Dear colleague,

Suppose you know the mean ionisation of hot copper and want that of gold. At which state does the copper value carry over, and how does it respond when you then change the temperature, the volume or the nuclear charge? I answer within the finite-temperature Thomas–Fermi model, and all results below are that model's.

## The cell

I use Hartree atomic units with $k_B=1$. A point nucleus of charge $Z$ sits at the centre of a neutral sphere of radius $R$, whose volume $\Omega=4\pi R^3/3$ is the volume per atom. The electrons form a locally uniform, non-relativistic Fermi gas without exchange or correlation, at temperature $T$ and chemical potential $\mu$. With $V(r)$ the electrostatic potential energy of an electron, their density is

$$n=\frac{\sqrt2}{\pi^2}T^{3/2}I_{1/2}\!\left(\frac{\mu-V}{T}\right),\qquad I_j(y)=\int_0^\infty\frac{t^j\,dt}{e^{t-y}+1},\tag{1}$$

where $I_j'=jI_{j-1}$ for $j>0$. Poisson's equation reads $\nabla^2V=-4\pi n$ for $r>0$, with $rV\to-Z$ at the nucleus. Neutrality gives $V'(R)=0$, and I choose $V(R)=0$.

Because the field vanishes at the boundary, the electron pressure is that of the free gas there. Integrating $dP=n\,d\mu$ at fixed $T$ from $\mu=-\infty$ gives, with $\eta=\mu/T$,

$$P=\frac{2\sqrt2}{3\pi^2}T^{5/2}I_{3/2}(\eta).\tag{2}$$

I define the mean ionisation by the boundary density, $Z^*=n(R)\,\Omega$.

## Corresponding states

Put $x=r/R$ and $\psi=x(\mu-V)/T$. Poisson's equation becomes $\psi''=a\,x\,I_{1/2}(\psi/x)$, with $a=(4\sqrt2/\pi)R^2\sqrt T$ and $\psi(1)=\psi'(1)=\eta$. Integrating twice,

$$\psi(x)=\eta x+a\int_x^1(y-x)\,y\,I_{1/2}\!\left(\frac{\psi(y)}{y}\right)dy.\tag{3}$$

This equation does not contain $Z$. Its central value $\psi_0(a,\eta)=\psi(0)$ must equal $Z/(RT)$. That condition and the definitions of $a$ and $Z^*$ give

$$Z\Omega=\frac{\pi^3}{24}a^2\psi_0,\qquad \frac{T}{Z^{4/3}}=\left(\frac{32}{\pi^2a^2\psi_0^4}\right)^{1/3},\qquad \frac{Z^*}{Z}=\frac{a\,I_{1/2}(\eta)}{3\psi_0}.\tag{4}$$

The reduced volume $Z\Omega$ and the reduced temperature $T/Z^{4/3}$ therefore fix $a$ and $\psi_0$. They also fix $\eta$: since $I_{1/2}$ is an increasing function, raising $\eta$ in (3) raises $\psi$ throughout the cell. In (2) the factor $T^{5/2}$ supplies $Z^{10/3}$, so

$$Z^*=Z\,g\!\left(Z\Omega,\frac{T}{Z^{4/3}}\right),\qquad P=Z^{10/3}f\!\left(Z\Omega,\frac{T}{Z^{4/3}}\right),\tag{5}$$

with the same functions $g$ and $f$ for every element. States with equal arguments are called corresponding.

## A guide to the signs

Treat $V$ as a perturbation of a uniform gas with density $n_0=Z/\Omega$, pressure $P_0$ and Fermi energy $E_F=(3\pi^2n_0)^{2/3}/2$. The nucleus and the uniform cloud produce

$$V_0=-\frac ZR\left(\frac1x-\frac32+\frac{x^2}{2}\right),$$

whose cell average is $-3Z/(10R)$. To first order, $n(r)=n(R)-V_0\,\partial n_0/\partial\mu$. Averaging this over the cell, and using $dP=n\,d\mu$, gives

$$\frac{Z^*}{Z}=1-\delta,\qquad \delta=\frac{3Z}{10R\Theta},\qquad P=P_0-\frac{3Z^2}{10R\Omega}.\tag{6}$$

Here $\Theta=n_0/(\partial n_0/\partial\mu)=2TI_{1/2}/I_{-1/2}$, evaluated for the uniform gas. The premises of (6) are that $\delta\ll1$ and that the region near the nucleus where $|V_0|\gtrsim\Theta$ holds far fewer than $Z\delta$ electrons. The bound fraction $\delta$ compares the Coulomb energy $Z/R$ with the energy $\Theta$ that resists piling electrons up.

For $T\gg E_F$, Boltzmann statistics gives $\Theta=T$ and $P_0\Omega=ZT$. As $T\to\infty$ at fixed volume, $\delta\to0$ and the electrons form the ideal gas of a fully ionised atom. For $T\ll E_F$, the Sommerfeld expansion gives, to order $T^2$,

$$\Theta=\frac23E_F\left[1+\frac{\pi^2}{12}\frac{T^2}{E_F^2}\right],\qquad P_0=\frac25n_0E_F\left[1+\frac{5\pi^2}{12}\frac{T^2}{E_F^2}\right].\tag{7}$$

## The sizes

Let $s_T$, $s_\Omega$ and $s_Z$ be the derivatives of $\ln Z^*$ with respect to $\ln T$, $\ln\Omega$ and $\ln Z$, each with the other two variables fixed. Write $d\ln\psi_0=L_a\,d\ln a+L_\eta\,d\eta$ for the solution of (3). Since $a\propto\Omega^{2/3}T^{1/2}$ and $\psi_0\propto Z\Omega^{-1/3}T^{-1}$, this relation determines $d\eta$ for each change. Inserting it in $Z^*\propto\Omega T^{3/2}I_{1/2}(\eta)$ gives

$$s_Z=\frac{I_{-1/2}(\eta)}{2L_\eta I_{1/2}(\eta)},\qquad s_T=\frac32-s_Z\left(1+\frac{L_a}{2}\right),\qquad s_\Omega=1-\frac{s_Z}{3}(1+2L_a).\tag{8}$$

These relations do not require small $\delta$.

## Five changes

**1. Replace copper by gold at a corresponding state.** The nuclear charges are 29 and 79, with ratio $\lambda$ = 2.72. Divide the volume per atom by $\lambda$ and multiply the temperature by $\lambda^{4/3}$ = 3.80. By (5) the ionised fraction stays the same, so $Z^*$ rises by the factor $\lambda$ and the pressure by $\lambda^{10/3}$ = 28.2.

For the calculation I take a model state with the assumed values $a$ = 50 and $\eta$ = −3. Integrating (3) numerically inward gives $\psi_0$ = 1.86. With atomic masses of 63.546 and 196.967 amu, equations (2) and (4) then give:

| Quantity | Copper | Gold |
|---|---|---|
| Temperature (eV) | 115 | 439 |
| Volume per atom (Å³) | 30.7 | 11.3 |
| Mass density (g/cm³) | 3.43 | 29.0 |
| Mean ionisation $Z^*$ | 11.3 | 30.7 |
| Electron pressure (GPa) | 6830 | 1.93 × 10⁵ |

Both columns share $T/E_F$ = 3.29, and, from integrations at neighbouring $a$ and $\eta$, $L_a$ = 3.05 and $L_\eta$ = 2.49. Since $T$ exceeds $E_F$, I reason with $\Theta\approx T$. This makes $\delta$ = 0.56, which is not small, so in the next three changes (6) suggests the sign and (8) decides it.

**2. Heat the gold by 5% at fixed volume.** The bound fraction $\delta\propto Z/(RT)$ falls, so you should expect more ionisation. Equation (8) confirms this with $s_T$ = 0.50. To linear order the gold gains 0.77 free electrons per atom. Copper has the same $s_T$ at its corresponding state, and gains 0.28 for the same relative heating.

**3. Reduce the gold's volume by 5% at fixed temperature.** The Coulomb energy $Z/R$ grows while $\Theta\approx T$ stays fixed, so the ionisation should fall. The effect should be weaker than that of heating, because $\delta$ varies as $\Omega^{-1/3}$ but as $T^{-1}$. The calculation gives $s_\Omega$ = 0.065, positive and smaller than $s_T$. To linear order the gold loses 0.099 free electrons per atom.

**4. Raise the nuclear charge at fixed temperature and volume.** You now leave the corresponding state: the reduced volume grows and the reduced temperature falls. Differentiating (5) gives

$$s_Z=1+s_\Omega-\frac43s_T,$$

which (8) satisfies identically. Changes 2 and 3 show that the temperature term outweighs the volume term, so $Z^*$ should rise less than in proportion to $Z$. It does rise, because $L_\eta>0$. The calculation gives $s_Z$ = 0.39. To linear order, one more unit of nuclear charge adds $s_ZZ^*/Z$ = 0.15 free electrons, in either column of the table.

**5. Make the gas degenerate, then compress or heat it.** Take $T\ll E_F$ and a density high enough that the premises of (6) hold. Under compression $\Theta\propto\Omega^{-2/3}$ now grows faster than $Z/R\propto\Omega^{-1/3}$, so the sign of change 3 should reverse. At $T=0$, equations (6) and (7) give

$$\delta=\frac{9Z}{20RE_F}\propto(Z\Omega)^{1/3}.$$

Halving the volume multiplies the bound fraction by 0.794, so compression ionises. In the Boltzmann limit of (6) the same step multiplies it by 1.26.

Between these limits, $\delta\propto I_{-1/2}/I_{1/2}^{2/3}$ at fixed $T$. This has a maximum at $T/E_F$ = 0.61, where the first-order volume response changes sign. Because $T/E_F\propto(T/Z^{4/3})(Z\Omega)^{2/3}$, copper and gold pass through that point at corresponding states.

The plot below shows the first-order bound fraction of (6), divided by its maximum, together with its degenerate and Boltzmann limits. I hold $T$ and $Z$ fixed and vary the volume, so compression moves you to the left. It binds more electrons until $T/E_F$ falls to 0.61, and frees them beyond that point.

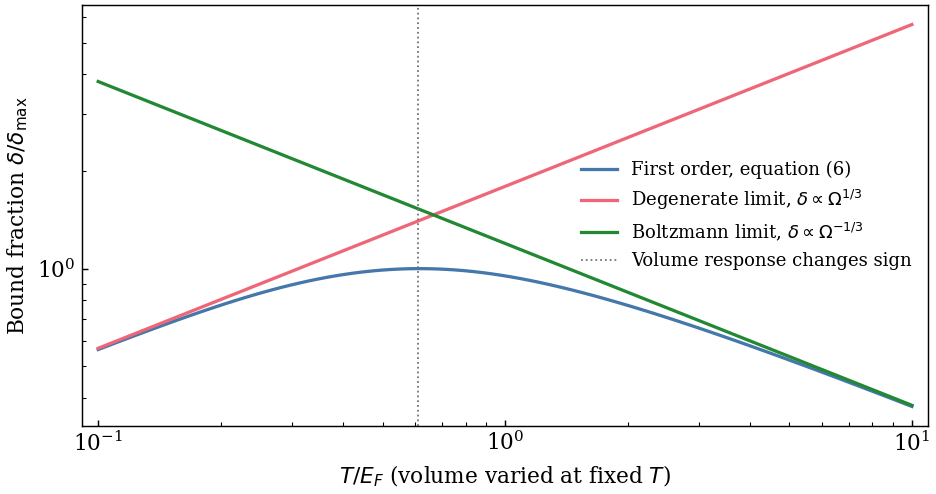

Heating the degenerate gas raises $\Theta$, so it should still ionise, but by (7) the effect starts at order $T^2$. To that order, going from $T=0$ to $T/E_F$ = 0.1 lowers the bound fraction by 0.82% of its value and raises $P_0$ by 4.1%, in your gold and your copper alike.